# Adiabatic connection and derivative discontinuity of the symmetric Hubbard dimer

## Model and definitions

The Hubbard dimer has two sites with one orbital each. With a coupling constant $\lambda\ge 0$ that scales the interaction, its Hamiltonian is

$$
\hat H_\lambda=\hat T+\lambda\hat W,\qquad
\hat T=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right),\qquad
\hat W=U\sum_{i=1}^{2}\hat n_{i\uparrow}\hat n_{i\downarrow}. \tag{1}
$$

We take $t>0$, $U>0$ and zero temperature; the physical dimer has $\lambda=1$. Both site energies are zero, which fixes the origin of energy. The density is the pair of site occupations $(n_1,n_2)$, the electron number is $N=n_1+n_2$, and half filling means $n_1=n_2=1$.

For integer $N$ the density functional is the minimum over normalised $N$-electron states with the prescribed occupations,

$$
F_\lambda(n_1,n_2)=\min_{\Psi\to(n_1,n_2)}\langle\Psi|\hat T+\lambda\hat W|\Psi\rangle . \tag{2}
$$

The Kohn–Sham kinetic energy is $T_s=F_0$. We define the Hartree energy as $E_H=\tfrac U2(n_1^2+n_2^2)$ and the exchange-correlation energy by $F_1=T_s+E_H+E_{xc}$.

Equal occupations require a Kohn–Sham potential with the same value $v_s$ on both sites. The bonding and antibonding orbitals then have energies $v_s-t$ and $v_s+t$, so the Kohn–Sham gap is $2t$. At half filling both electrons occupy the bonding orbital, and $T_s=-2t$. Each site is doubly occupied with probability $1/4$ in this determinant, so $E_H+E_x=\langle\hat W\rangle=U/2$ and $E_x=-U/2$. The correlation energy and the correlation integrand are

$$
E_c=F_1(1,1)+2t-\frac U2,\qquad
W_c(\lambda)=\langle\Psi_\lambda|\hat W|\Psi_\lambda\rangle-\frac U2, \tag{3}
$$

where $\Psi_\lambda$ is the minimiser in (2) at half filling.

With $E(N)$ the ground-state energy at $\lambda=1$, the removal energy is $I=E(1)-E(2)$, the affinity is $A=E(2)-E(3)$, and the fundamental gap is $E_g=I-A$. The first derivation obtains the derivative discontinuity $\Delta_{xc}$ as the excess $E_g-2t$. The second obtains it as the jump of the exchange-correlation potential at $N=2$ and shows that the two agree. Both use the abbreviations

$$
R_\lambda=\sqrt{\frac{\lambda^2U^2}{4}+4t^2},\qquad R=R_1,\qquad R_0=2t .
$$

## First derivation: spectrum and coupling-constant integration

### The two-electron ground state

The two-electron space has six states. The three triplet states have one electron on each site and are annihilated by both $\hat T$ and $\hat W$, so their energy is zero. The three singlets are

$$
|S\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}-c^\dagger_{1\downarrow}c^\dagger_{2\uparrow}}{\sqrt2}|0\rangle,\qquad
|D_\pm\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}\pm c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}}{\sqrt2}|0\rangle .
$$

Hopping turns either doubly occupied configuration into $-\sqrt2\,t\,|S\rangle$. Hence $\hat T|D_+\rangle=-2t|S\rangle$ and $\hat T|D_-\rangle=0$, and $|D_-\rangle$ is an eigenstate with energy $\lambda U$. In the remaining basis $(|S\rangle,|D_+\rangle)$,

$$
H_\lambda=\begin{pmatrix}0&-2t\\-2t&\lambda U\end{pmatrix}.
$$

The secular equation $E(E-\lambda U)=4t^2$ has the roots

$$
E_\pm(\lambda)=\frac{\lambda U}{2}\pm R_\lambda . \tag{4}
$$

Since $R_\lambda>\lambda U/2$, the root $E_-$ is negative, while the other five levels are zero or positive. The ground state is therefore nondegenerate for every $\lambda\ge0$, with eigenvector proportional to $2t|S\rangle-E_-|D_+\rangle$.

This state is symmetric under interchange of the sites and has density $(1,1)$ at every $\lambda$. No $\lambda$-dependent potential difference is needed to hold the density fixed along the adiabatic connection. By the variational principle the state is the minimiser $\Psi_\lambda$, and $F_\lambda(1,1)=E_-(\lambda)$.

### The integrand and its integral

For a nondegenerate eigenstate the Hellmann–Feynman theorem gives $\langle\hat W\rangle_\lambda=dE_-/d\lambda$. Differentiating (4) and subtracting $U/2$ yields

$$
W_c(\lambda)=-\frac{dR_\lambda}{d\lambda}
=-\frac{\lambda U^2}{4\sqrt{\lambda^2U^2/4+4t^2}} . \tag{5}
$$

Because $F_1-F_0=\int_0^1\langle\hat W\rangle_\lambda\,d\lambda$, the correlation energy (3) is the integral of (5):

$$
E_c=\int_0^1W_c(\lambda)\,d\lambda=R_0-R
=2t-\sqrt{\frac{U^2}{4}+4t^2}. \tag{6}
$$

### The gap

A single electron has no interaction energy and has the levels $\pm t$, so $E(1)=-t$. Every three-electron configuration has one doubly occupied site, so $\hat W$ equals $U$ throughout that sector. The one hole hops with an amplitude of magnitude $t$, giving the levels $U\pm t$ and $E(3)=U-t$. With $E(2)=U/2-R$,

$$
I=R-t-\frac U2,\qquad A=t-R-\frac U2 . \tag{7}
$$

Their difference is $2R-2t$, so that

$$
E_g=\sqrt{U^2+16t^2}-2t,\qquad
\Delta_{xc}=E_g-2t=\sqrt{U^2+16t^2}-4t . \tag{8}
$$

## Second derivation: constrained search and fractional electron number

### Minimisation at half filling

We now evaluate (2) from inequalities, without using the spectrum. Both $\hat T$ and $\hat W$ conserve $S_z$, so each value of $S_z$ can be bounded separately. The two-electron states with $S_z=\pm1$ give $\langle\hat T+\lambda\hat W\rangle=0$. A general state with $S_z=0$ is

$$
|\Psi\rangle=\sum_{i,j}\psi_{ij}\,c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}|0\rangle,\qquad \sum_{i,j}|\psi_{ij}|^2=1 .
$$

Let $d=|\psi_{11}|^2+|\psi_{22}|^2$ be the probability that the electrons share a site. A hop changes one index of $\psi_{ij}$, so

$$
\langle\hat W\rangle=Ud,\qquad
\langle\hat T\rangle=-2t\,\mathrm{Re}\left[(\psi_{11}+\psi_{22})^*(\psi_{12}+\psi_{21})\right].
$$

The Cauchy–Schwarz inequality gives $|\psi_{11}+\psi_{22}|\le\sqrt{2d}$ and $|\psi_{12}+\psi_{21}|\le\sqrt{2(1-d)}$. Therefore

$$
\langle\hat T\rangle\ge-4t\sqrt{d(1-d)} . \tag{9}
$$

Equality holds for $\psi_{11}=\psi_{22}=\sqrt{d/2}$ and $\psi_{12}=\psi_{21}=\sqrt{(1-d)/2}$. This state has density $(1,1)$ for every $d$ between 0 and 1, so the search reduces to a minimisation over $d$. Put $d=(1-\sin\theta)/2$ with $|\theta|\le\pi/2$. The quantity to be minimised becomes

$$
\lambda Ud-4t\sqrt{d(1-d)}=\frac{\lambda U}{2}-\left(\frac{\lambda U}{2}\sin\theta+2t\cos\theta\right).
$$

The bracket is the scalar product of a unit vector with the vector $(\lambda U/2,\,2t)$, whose length is $R_\lambda$. It is largest when the two are parallel, that is, for $\sin\theta=\lambda U/(2R_\lambda)$ and $\cos\theta=2t/R_\lambda$. Thus

$$
F_\lambda(1,1)=\frac{\lambda U}{2}-R_\lambda,\qquad
d_\lambda=\frac12-\frac{\lambda U}{4R_\lambda},\qquad
\langle\hat T\rangle_\lambda=-\frac{4t^2}{R_\lambda}. \tag{10}
$$

This minimum is negative and so lies below the value for $S_z=\pm1$.

The integrand follows directly from the double occupancy: $W_c=Ud_\lambda-U/2=-\lambda U^2/(4R_\lambda)$, which is (5). At $\lambda=1$ the kinetic and interaction parts of the correlation energy are

$$
T_c=\langle\hat T\rangle_1-T_s=2t-\frac{4t^2}{R},\qquad
U_c=W_c(1)=-\frac{U^2}{4R}. \tag{11}
$$

Since $4t^2+U^2/4=R^2$, their sum is $2t-R$. This reproduces (6) without an integration over $\lambda$.

### Extension to fractional electron number

For noninteger $N$ we extend the search (2) to statistical mixtures of states with electron numbers $M=0,\dots,4$. The weights $p_M$ obey $\sum_Mp_M=1$ and $\sum_MMp_M=N$. We keep $n_1=n_2=N/2$ and write the functional as $F_\lambda(N)$.

Let $f_M$ be the least value of $\langle\hat T+\lambda\hat W\rangle$ for $M$ electrons. The empty and the full dimer permit no hopping, so $f_0=0$ and $f_4=2\lambda U$. One electron with site amplitudes $a_1,a_2$ has $\langle\hat T\rangle=-2t\,\mathrm{Re}(a_1^*a_2)\ge-t$, with equality at $a_1=a_2$. One hole with amplitudes $b_1,b_2$, created by applying $b_1c_{1\sigma}+b_2c_{2\sigma}$ to the full dimer, has $\langle\hat W\rangle=U$ and $\langle\hat T\rangle=2t\,\mathrm{Re}(b_1^*b_2)\ge-t$, with equality at $b_1=-b_2$. The bound (9) holds whatever the density, so (10) supplies $f_2$. Altogether,

$$
(f_0,\dots,f_4)=\left(0,\;-t,\;\frac{\lambda U}{2}-R_\lambda,\;\lambda U-t,\;2\lambda U\right).
$$

Each value is attained by a state with equal occupations. Consequently $F_\lambda(N)$ is the minimum of $\sum_Mp_Mf_M$ over the allowed weights.

The second differences $f_{M+1}-2f_M+f_{M-1}$ equal $\lambda U/2+2t-R_\lambda$ for $M=1$ and $M=3$, and $2R_\lambda-2t$ for $M=2$. None is negative, because $2t\le R_\lambda\le\lambda U/2+2t$. The sequence is thus convex, and all its points lie on or above the straight line through any two neighbours. No mixture can fall below that line, and a mixture of the two integers adjacent to $N$ reaches it. For $1\le N\le3$ this gives

$$
F_\lambda(N)=\frac{\lambda U}{2}(N-1)-R_\lambda+(R_\lambda-t)\,|N-2| , \tag{12}
$$

which agrees with (10) at $N=2$.

### The jump of the potential

Setting $\lambda=0$ in (12) gives $T_s(N)=-2t+t|N-2|$. Subtracting this and $E_H=UN^2/4$ from $F_1(N)$ leaves

$$
E_{xc}(N)=\frac U2(N-1)-\frac{UN^2}{4}+(2t-R)\left(1-|N-2|\right). \tag{13}
$$

By symmetry the exchange-correlation potential has one value on both sites. A change $dN$ raises each occupation by $dN/2$, so that value is $dE_{xc}/dN$. For $1<N<3$ and $N\ne2$,

$$
v_{xc}(N)=\frac U2(1-N)+(R-2t)\,\mathrm{sgn}(N-2).
$$

Its jump at half filling is

$$
\Delta_{xc}=v_{xc}(2^+)-v_{xc}(2^-)=2(R-2t)=\sqrt{U^2+16t^2}-4t . \tag{14}
$$

At $\lambda=1$ the $f_M$ are the ground-state energies, so $E_g$ is the jump in the slope of $F_1(N)$ at $N=2$. In $F_1=T_s+E_H+E_{xc}$ the slope of $T_s$ jumps by $2t$ and that of $E_H$ is continuous. Hence $E_g=2t+\Delta_{xc}$: the jump of the potential equals the excess of the gap, and (8) is recovered.

## Consequences

Adding the Hartree potential $UN/2$ to $v_{xc}$ gives $v_s=U/2+(R-2t)\,\mathrm{sgn}(N-2)$. Comparison with (7) shows that the bonding level just below $N=2$ is $v_s-t=-I$, and that the antibonding level just above it is $v_s+t=-A$.

Equations (6) and (14) combine to

$$
\Delta_{xc}=-2E_c=-2\int_0^1W_c(\lambda)\,d\lambda .
$$

The part of (13) that is first order in $U$, which is the exchange energy, has no kink at $N=2$. The discontinuity of this dimer therefore comes from correlation.

Rationalising (14) in two ways gives

$$
\Delta_{xc}=\frac{U^2}{\sqrt{U^2+16t^2}+4t}
=U-4t+\frac{16t^2}{\sqrt{U^2+16t^2}+U}. \tag{15}
$$

For $U\ll4t$ the first form reduces to $U^2/(8t)$. For $U\gg4t$ the second reduces to $U-4t$, with a positive remainder smaller than $8t^2/U$.

The plot below shows $\Delta_{xc}$ from (14) and its two limiting forms as functions of $U$, for an assumed hopping $t$ = 0.05 meV. The growth changes from quadratic to linear around $U=4t$ = 0.20 meV. The exact curve lies between the two forms, leaving $U^2/(8t)$ as $U$ increases and approaching $U-4t$ slowly from above.

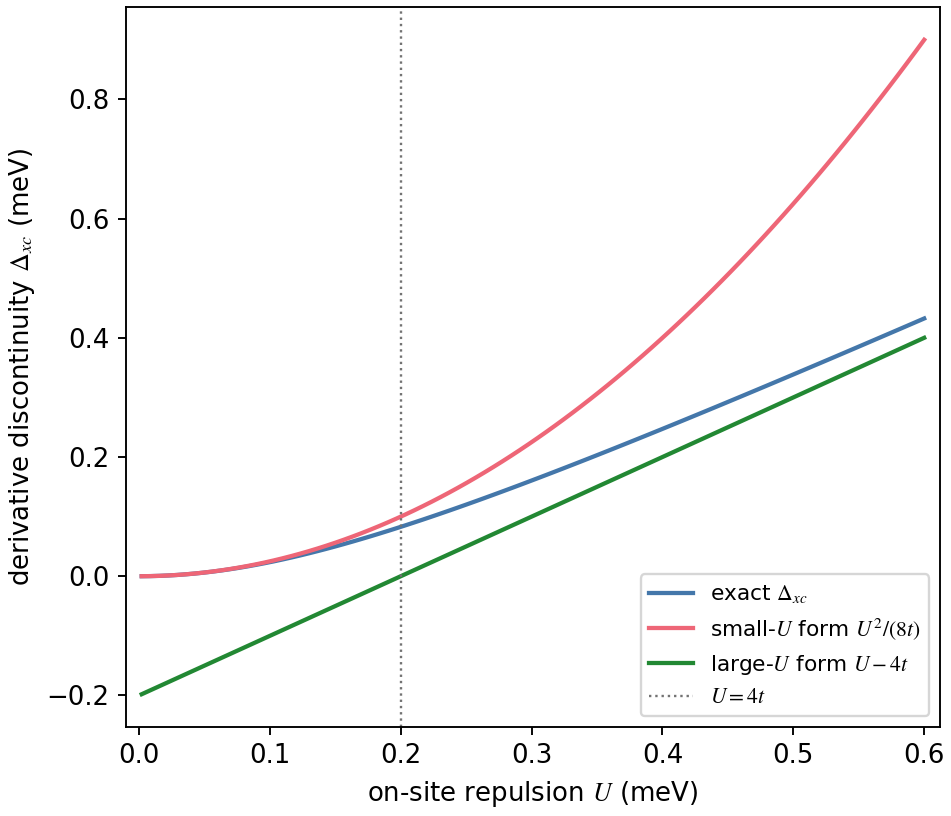

With $\lambda_0=4t/U$, the integrand (5) reads $W_c=-\tfrac U2\,\lambda/\sqrt{\lambda^2+\lambda_0^2}$. It starts from zero with slope $-U^2/(8t)$, passes $-U/(2\sqrt2)$ at $\lambda_0$, and tends to $-U/2$ as $\lambda\to\infty$.

## A symmetric double quantum dot

We model a double quantum dot by (1), with the assumed parameters $t$ = 0.05 meV and $U$ = 2 meV. Then $U/t$ = 40 and $\lambda_0$ = 0.10. Equations (5) and (10) give the following values along the adiabatic connection.

| $\lambda$ | $d_\lambda$ | $W_c$ (meV) |
|---|---|---|
| 0 | 1/2 | 0 |
| 0.05 | 0.276 | −0.447 |
| 0.1 | 0.146 | −0.707 |
| 0.3 | 0.0257 | −0.949 |
| 1 | 0.00248 | −0.995 |

The model's correlation energy is $E_c$ = −0.905 meV, the sum of $T_c$ = 0.090 meV and $U_c$ = −0.995 meV. Its fundamental gap is 1.910 meV. The Kohn–Sham gap of 0.100 meV supplies 5.24 % of this, and $\Delta_{xc}$ = 1.810 meV supplies the rest. The large-$U$ form $U-4t$ = 1.800 meV falls short of $\Delta_{xc}$ by 0.00998 meV, within the bound $8t^2/U$ = 0.0100 meV that follows from (15).

## What each route assumes

**Both routes** take the Hamiltonian (1) at zero temperature: one orbital per site, equal site energies, an on-site repulsion, and values of $t$ and $U$ that do not depend on the electron number. Both use the definitions (2) and (3) and the Kohn–Sham determinant with a doubly occupied bonding orbital.

**The first route** works with eigenstates at integer electron number. The Hellmann–Feynman step requires a differentiable, nondegenerate two-electron ground state, which the spectrum establishes. Identifying its energy with $F_\lambda(1,1)$ requires the density to stay fixed as $\lambda$ varies, which follows from the site symmetry. No fractional electron number enters. The constant $v_s$ is therefore left undetermined, and $\Delta_{xc}$ is defined as the difference of two gaps.

**The second route** uses neither the secular equation nor the Hellmann–Feynman theorem. It requires the lower bounds in each sector to be attained by states with equal occupations, and these states were constructed explicitly. Its additional premise is that the functional at fractional $N$ is defined by a search over mixtures. The sequence $f_M$ was shown to be convex, so this functional is the straight line joining the $f_M$ of adjacent integers. The premise fixes $v_s$ on each side of $N=2$ and gives $\Delta_{xc}$ its meaning as a jump of the exchange-correlation potential.